# Exponents of a one-dimensional growth front and the response of its roughness

**The question.** In a cross-section model of cold amorphous-silicon growth, particles of size 0.3 nm land on a flat substrate, and the film grows at 1 nm/s until it is 1000 nm thick. One condition is then changed: thickness, rate, smoothing, shadowing, porosity, particle size, tilt or lateral width. Does the front become rougher or smoother, and by what factor? Notes 1 to 7 derive the law that decides this, and notes 8 to 17 apply it.

## Notes on the derivation

### 1. At the equation: the conventions

The front is a single-valued height $h(x,t)$ over one lateral coordinate, flat at $t=0$ and periodic with period $L$. It is taken to obey the Kardar–Parisi–Zhang (KPZ) equation

$$\partial_t h=v_c+\nu\,\partial_x^2h+\frac{\lambda}{2}(\partial_xh)^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'). \tag{1}$$

The noise $\eta$ is Gaussian with zero mean, $\nu$ and $D$ are positive, and $\lambda\neq0$. The constant $v_c$ is chosen so that the stationary, untilted front advances at the mean speed $v_0$. Thickness means $d=v_0t$.

The width $W$ is the root-mean-square deviation of $h$ from its spatial mean, with the square averaged over position and noise. The roughness exponent $\alpha$ and the dynamic exponent $z$ are defined by the scaling form $W=L^\alpha f(t/L^z)$, where $f$ tends to a constant at large argument.

### 2. At the coefficients: what the particles contribute

Let $F$ particles arrive per unit horizontal length and unit time, independently of one another, each with cross-sectional area $a^2$. Three premises connect them with (1).

- **Shadowing.** Film laid on a front of mean slope $m$ has a packing fraction $\phi$, assumed to follow $1/\phi=(1+bm^2/2)/\phi_0$. Positive $b$ means that a sloping front encloses more void. Conservation of material gives the speed $v(m)=Fa^2/\phi=v_0(1+bm^2/2)$, with $v_0=Fa^2/\phi_0$. Note 5 shows that the coefficient of $m^2$ equals $\lambda/2$.
- **Shot noise.** Each arrival is taken to add the area $a^2/\phi_0$, void included. The number of arrivals in a window $\Delta x\,\Delta t$ has the Poisson variance $F\Delta x\,\Delta t$, so the added area has the variance $(a^2/\phi_0)^2F\Delta x\,\Delta t$. Equation (1) gives $2D\Delta x\,\Delta t$ for the same quantity.
- **Smoothing.** On landing, a particle moves downhill by $-\ell\,\partial_xh$ and then stays in place, which is the meaning of "cold" here. The resulting area current is $-v_0\ell\,\partial_xh$, and its negative divergence is $v_0\ell\,\partial_x^2h$.

Together these give

$$\lambda=bv_0,\qquad D=\frac{v_0a^2}{2\phi_0},\qquad \nu=v_0\ell,\qquad A\equiv\frac{D}{\nu}=\frac{a^2}{2\phi_0\ell}. \tag{2}$$

The ratio $A$ is a length, and the rate has cancelled from it.

### 3. At "tilt invariance": a tilt comes with a drift

If $h$ solves (1), define

$$h_m(x,t)=h(x+\lambda mt,\,t)+mx+\frac{\lambda}{2}m^2t. \tag{3}$$

The time derivative gains $\lambda m\,\partial_xh+\lambda m^2/2$. The nonlinear term becomes $\frac{\lambda}{2}(\partial_xh+m)^2$ and gains the same two terms, while the curvature is unchanged. Thus $h_m$ solves (1) with the noise $\eta(x+\lambda mt,t)$.

This noise has the correlator $2D\,\delta\big(x-x'+\lambda m(t-t')\big)\,\delta(t-t')$. The delta function in time removes the shift, so the shifted noise has the original statistics. A tilted front therefore carries the same random pattern as a level one, drifting sideways with velocity $-\lambda m$. Features of every size drift with this same velocity.

### 4. At "Gaussian stationary measure": why the nonlinearity drops out

The square of the slope of a rough curve needs a definition. Take a ring of $n$ sites with spacing $\epsilon=L/n$ and slopes $u_j=(h_{j+1}-h_j)/\epsilon$, and understand (1) as the limit $\epsilon\to0$ of

$$\dot h_j=v_c+\frac{\nu}{\epsilon}(u_j-u_{j-1})+\frac{\lambda}{2}N_j+\eta_j,\qquad N_j=\frac{u_{j-1}^2+u_{j-1}u_j+u_j^2}{3},$$

with $\langle\eta_j(t)\eta_k(t')\rangle=(2D/\epsilon)\,\delta_{jk}\,\delta(t-t')$. Write $f_j$ for the deterministic part of $\dot h_j$ and $\partial_j$ for $\partial/\partial h_j$. The probability density obeys the Fokker–Planck equation

$$\partial_tP=-\sum_j\partial_j(f_jP)+\frac{D}{\epsilon}\sum_j\partial_j^2P.$$

The trial solution is

$$P\propto e^{-E/A},\qquad E=\frac{\epsilon}{2}\sum_ju_j^2. \tag{4}$$

The constant $v_c$ contributes nothing, because $P$ depends on height differences. Since $\partial_jE=-(u_j-u_{j-1})$, the smoothing term is $-(\nu/\epsilon)\,\partial_jE$, and its probability current cancels that of the noise when $A=D/\nu$. The nonlinear term leaves $-\frac{\lambda}{2}P\sum_j(\partial_jN_j-N_j\,\partial_jE/A)$. Both of its sums telescope around the ring:

$$\sum_j\partial_jN_j=\frac{1}{3\epsilon}\sum_j(u_{j-1}-u_j)=0,\qquad \sum_jN_j\,\partial_jE=-\frac13\sum_j(u_j^3-u_{j-1}^3)=0.$$

Hence (4) is stationary for every $\lambda$.

The second sum is the lattice form of $\int(\partial_xh)^2\,\partial_x^2h\,dx=0$, whose integrand is a total derivative. This step uses the single lateral coordinate. With two coordinates the function $h=\cos x+\cos y+\cos(x+y)$, in reduced units, gives the average $-1$ for $|\nabla h|^2\nabla^2h$, and the cancellation is lost. What follows belongs to the cross-section model.

### 5. At α = 1/2: the amplitude comes with the exponent

According to (4), the slopes are Gaussian variables of variance $A/\epsilon$, conditioned on a vanishing sum. Their covariance is $(A/\epsilon)(\delta_{jk}-1/n)$. Adding the slopes over a distance $r$ gives

$$G(r)=\big\langle[h(x+r)-h(x)]^2\big\rangle=Ar\left(1-\frac rL\right),\qquad 0\le r\le L.$$

A variance is half the mean square difference over all pairs of points, so the saturated width is

$$W_{\rm sat}^2=\frac{1}{2L}\int_0^LG(r)\,dr=\frac{AL}{12}. \tag{5}$$

Thus $\alpha=1/2$. The stationary profile is a random walk closed into a ring, and $\lambda$ is absent from its statistics.

On a tilted ring put $u_j=m+\delta u_j$ with $\sum_j\delta u_j=0$. Then $E$ changes by a constant, so the distribution of the $\delta u_j$ is independent of $m$. The term $N_j$ gains $m^2+m(\delta u_{j-1}+\delta u_j)$, with mean $m^2$. The stationary speed is therefore $v(m)=v_0+\lambda m^2/2$, with all fluctuations included, as note 2 required.

### 6. At α + z = 2: which coefficient is held fixed

Rescale the front as $\tilde h(x,t)=B^{-\alpha}h(Bx,B^zt)$. It obeys (1) with

$$\tilde\nu=B^{z-2}\nu,\qquad \tilde D=B^{z-1-2\alpha}D,\qquad \tilde\lambda=B^{\alpha+z-2}\lambda.$$

No pair of exponents leaves all three fixed. Holding $\nu$ and $D$ fixed gives $\alpha=1/2$ and $z=2$, but then $\tilde\lambda=B^{1/2}\lambda$. The nonlinearity fades toward short scales and grows toward long ones.

The premise of dynamic scaling is that, as $B\to\infty$, the rescaled front with its mean advance subtracted has a limit in which a tilt produces a finite, non-zero drift. By note 3 the drift per unit tilt is $-\tilde\lambda$. The premise then demands $\alpha+z=2$.

While $t\ll L^z$, the width is taken to be independent of $L$. In the scaling form this requires $f(s)\propto s^{\alpha/z}$, so that $W\propto t^\beta$ with $\beta=\alpha/z$. The result is

$$\boxed{\alpha=\tfrac12,\qquad z=\tfrac32,\qquad \beta=\tfrac13.} \tag{6}$$

With these exponents $\tilde\nu$ and $\tilde D$ both fall as $B^{-1/2}$, while $A$ and $\lambda$ stay fixed.

### 7. At W ∝ t^(1/3): the prefactor carries the response

Measure lateral distance, time and height in the units

$$x_*=\frac{\nu^2}{A\lambda^2},\qquad t_*=\frac{\nu^3}{A^2\lambda^4},\qquad h_*=\frac{\nu}{|\lambda|}.$$

In these units $\nu$, $D$ and $|\lambda|$ all equal 1. On an infinitely wide front $W/h_*$ is therefore a function of $t/t_*$ alone. By (6) it grows as $(t/t_*)^{1/3}$ at late times, and the lateral correlation length grows as $x_*(t/t_*)^{2/3}$. Multiplying out gives

$$W=c\,w,\qquad w=(A^2|\lambda|t)^{1/3},\qquad \xi=(A\lambda^2t^2)^{1/3}. \tag{7}$$

The pure number $c$ is the same for all parameter values, so it cancels from every ratio of widths. The length $\xi$ is the correlation length with its numerical factor set to 1 by convention. Equation (7) is the limit $t\gg t_*$ and $\xi\ll L$, and its use for particles presupposes $\xi\gg a$.

It is equivalent to two relations from which signs can be read:

$$w^2=A\xi,\qquad \xi=|\lambda|\,\frac{w}{\xi}\,t. \tag{8}$$

The first says that the front is a random walk over the distance $\xi$. The second says that $\xi$ is the distance covered by the drift that the slope $w/\xi$ produces.

In the opposite limit, $t\ll t_*$, the equation is linear by note 6. A Fourier mode of wavenumber $k$ relaxes at the rate $\nu k^2$, which gives

$$W_{\rm lin}^2=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{A}{k^2}\left(1-e^{-2\nu k^2t}\right)=A\sqrt{\frac{2\nu t}{\pi}}. \tag{9}$$

## Notes on the response

### 8. The reference film

Inserting (2) into (7), and writing $d_*=v_0t_*$, gives

$$w=\left(\frac{a^4|b|\,d}{4\phi_0^2\ell^2}\right)^{1/3},\qquad \xi=\left(\frac{a^2b^2d^2}{2\phi_0\ell}\right)^{1/3},\qquad d_*=\frac{4\phi_0^2\ell^5}{a^4b^4}. \tag{10}$$

Assume a packing fraction $\phi_0$ of 0.8, a smoothing length $\ell$ of 0.2 nm and a shadowing coefficient $b$ of 1. All numbers below are results of this model. The reference film has $A$ = 0.281 nm, $w$ = 4.29 nm and $\xi$ = 65.5 nm, and $d/d_*$ is 9890.

Two geometries are compared. The wide front has $L\gg\xi$ and follows (7). The narrow strip has a period of 20 nm and is taken in its stationary state, where (5) gives a width of 0.685 nm.

### 9. The thickness is doubled

*Reasoning.* The drift acts for longer, so $\xi$ grows and the random walk spans a greater height. The slope $w/\xi=\sqrt{A/\xi}$ falls meanwhile. The drift therefore slows, and $\xi$ grows by less than a factor of 2.

*Calculation.* The width rises by the factor $2^{1/3}$, or 26 %, and $\xi$ by $2^{2/3}$, or 59 %. Doubling the width takes 8 times the thickness. The saturated strip does not respond.

### 10. The rate is doubled at fixed thickness

*Reasoning.* In the cold model every event is triggered by an arrival. Doubling the flux doubles $\lambda$, $\nu$ and $D$ together, and the same sequence of events runs in half the time. There should be no effect.

*Calculation.* Both $A$ and $\lambda t=bd$ are unchanged, so $w$ stays at 4.29 nm.

Now take a variant in which smoothing runs on its own clock, with $\nu$ held at its reference value. Each layer has half as long to be smoothed, so the front should roughen. Here $A$ doubles while $\lambda t$ is unchanged. The width rises by the factor $2^{2/3}$, or 59 %, and $\xi$ by $2^{1/3}$. A change of rate at fixed thickness thus distinguishes the two kinds of smoothing.

### 11. The smoothing length is doubled

*Reasoning.* A larger $\nu$ at fixed $D$ lowers $A$, so the front is smoother. Smaller slopes drive a slower drift. The correlation length should therefore shrink, although the diffusion length $\sqrt{\nu t}$ grows.

*Calculation.* With $A$ halved, the width falls by 37 % (factor $2^{-2/3}$) and $\xi$ by 21 % (factor $2^{-1/3}$). The strip's width is multiplied by $2^{-1/2}$. The linear law (9) has $W_{\rm lin}\propto\ell^{-1/4}$ and would give a fall of 16 %.

The late-time response is the stronger one because both factors in $w^2=A\xi$ decrease. Since $d_*\propto\ell^5$, this change also divides $d/d_*$ by $2^5$, leaving 309.

### 12. The shadowing is doubled, or reversed

*Reasoning.* A larger $b$ makes a given slope drift faster, so correlations spread farther in the same thickness. The stationary measure contains no $\lambda$. The wide front should roughen, and the saturated strip should not respond.

*Calculation.* Equation (7) contains $\lambda$ and $t$ through the product $|\lambda|t$. Doubling $b$ therefore acts like doubling the thickness: $w$ becomes 5.41 nm and $\xi$ becomes 104 nm, while the strip keeps its width of 0.685 nm.

Reversing the sign of $b$ makes sloping regions denser than level ones. In the frame moving with the mean height, $h\to-h$ turns (1) into the same equation with $-\lambda$ and the noise $-\eta$, which has the statistics of $\eta$. The width is unchanged, peaks and valleys are exchanged, and the third moment of the height about its mean changes sign.

### 13. The film is made more porous at a fixed number of particles

*Reasoning.* Lower $\phi_0$ at fixed $F$, $t$, $b$ and $\ell$. Each particle now adds more area, which raises $A$, and the film becomes thicker, which raises $\lambda t$. Both effects roughen the front.

*Calculation.* Both $A$ and $\lambda t$ are proportional to $1/\phi_0$. By (7), so are $w$ and $\xi$. Lowering the packing fraction to an assumed 0.6 raises each by 33 %, and the slope $w/\xi$ is unchanged.

### 14. The particles are twice as large

*Reasoning.* Doubling $a$, $\ell$ and $d$ together produces a magnified copy of the film, with twice the width and twice the correlation length. Returning to the original thickness then undoes the change of note 9. The factors should be $2\cdot2^{-1/3}$ for the width and $2\cdot2^{-2/3}$ for $\xi$.

*Calculation.* With $\ell/a$ fixed, (2) doubles $A$. Then $w$ becomes 6.81 nm and $\xi$ becomes 82.5 nm, which are the predicted factors $2^{2/3}$ and $2^{1/3}$. If $\ell$ is held fixed instead, $A$ is quadrupled and the width grows by $2^{4/3}$, a factor of 2.52.

### 15. The substrate is tilted

*Reasoning.* Keep the flux per horizontal length, the growth time and the coefficients of (1) fixed. By (3), the pattern is carried sideways with its statistics intact. The width about the tilted mean line should not change.

*Calculation.* For a slope $m$ of 0.1, the pattern moves horizontally by $|\lambda m|t=|bm|d$, which is 100 nm or 1.53 times $\xi$. For positive $b$ it moves downhill. The vertical speed rises by the fraction $bm^2/2$, or 0.50 %. The drift is thus of first order in the tilt, the change of speed is of second order, and the change of width is zero.

### 16. The strip is made twice as wide

*Reasoning.* The random walk has more room, so the saturated width rises. Correlations must also travel farther, and at a smaller slope, so the thickness needed for saturation should more than double.

*Calculation.* Setting $\xi=L$ in (7) defines the thickness scale of saturation,

$$d_L=\frac{L^{3/2}}{|b|\sqrt A}.$$

Doubling $L$ raises $W_{\rm sat}$ from 0.685 nm to 0.968 nm, a factor $2^\alpha$. It raises $d_L$ from 169 nm to 477 nm, a factor $2^z$. This one change displays the two exponents separately.

### 17. The responses together, and read backward

The table evaluates the limiting laws (5) and (7). In every row $d/d_*$ exceeds 100, and $\xi$ exceeds both 100 particle sizes and twice the period of the strip.

| Change | $w$ (nm) | $W/W_{\rm ref}$, wide front | $\xi$ (nm) | $W_{\rm sat}$, strip (nm) | $d/d_*$ |
|---|---|---|---|---|---|
| None | 4.29 | 1 | 65.5 | 0.685 | 9890 |
| Thickness doubled | 5.41 | 1.26 | 104 | 0.685 | 1.98 × 10⁴ |
| Rate doubled, cold | 4.29 | 1 | 65.5 | 0.685 | 9890 |
| Rate doubled, $\nu$ fixed | 6.81 | 1.59 | 82.5 | 0.968 | 3.16 × 10⁵ |
| $\ell$ doubled | 2.70 | 0.630 | 52.0 | 0.484 | 309 |
| $b$ doubled | 5.41 | 1.26 | 104 | 0.685 | 1.58 × 10⁵ |
| $\phi_0$ lowered to 0.6 | 5.72 | 1.33 | 87.4 | 0.791 | 2.34 × 10⁴ |
| $a$ and $\ell$ doubled | 6.81 | 1.59 | 82.5 | 0.968 | 4940 |

Relations (8) can be inverted to $A=w^2/\xi$ and $|b|d=\xi^2/w$. If an unknown change at fixed thickness multiplies the width by $R_W$ and the correlation length by $R_\xi$, the new values $A'$ and $b'$ satisfy

$$\frac{A'}{A}=\frac{R_W^2}{R_\xi},\qquad \left|\frac{b'}{b}\right|=\frac{R_\xi^2}{R_W}.$$

Suppose that $R_W$ is 0.8 and $R_\xi$ is 1.1. Then $A$ has been multiplied by 0.582 and $|b|$ by 1.51. This front has become smoother although its shadowing has grown stronger, because the fall in the ratio of noise to smoothing outweighs the faster drift.

The factor by which a single condition is changed runs from 1/2 to 2 in the figure, which shows the width of the wide front from (7) relative to the reference film ($a$ = 0.3 nm, $\ell$ = 0.2 nm, $b$ = 1, $\phi_0$ = 0.8, $d$ = 1000 nm). On logarithmic axes each response is a straight line, with slope 4/3 for particle size at fixed $\ell$, 2/3 for rate at fixed $\nu$, 1/3 for thickness or shadowing, and zero for rate in the cold model. Of the conditions shown, only the smoothing length lowers the width as it grows, with slope $-2/3$.

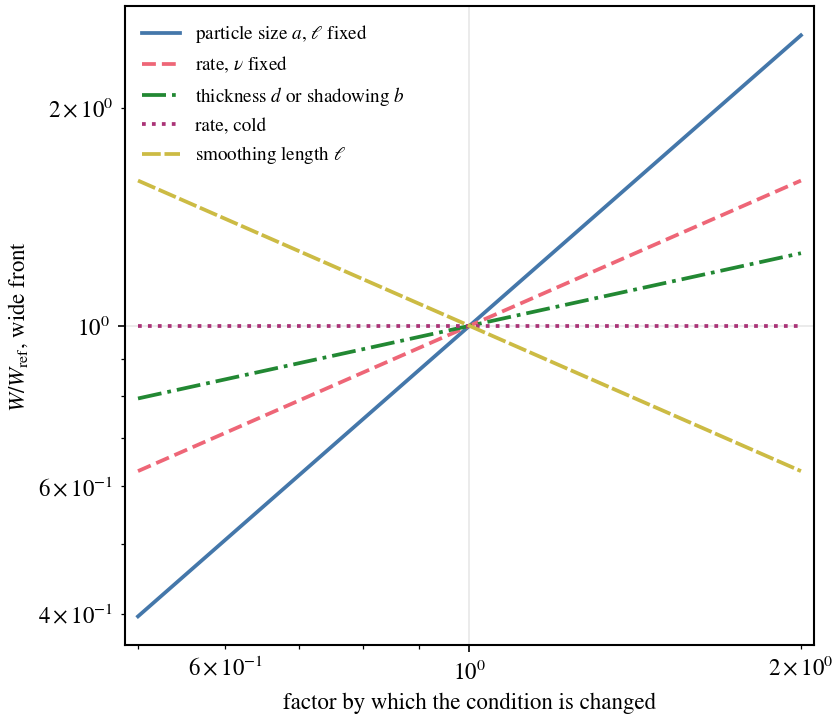

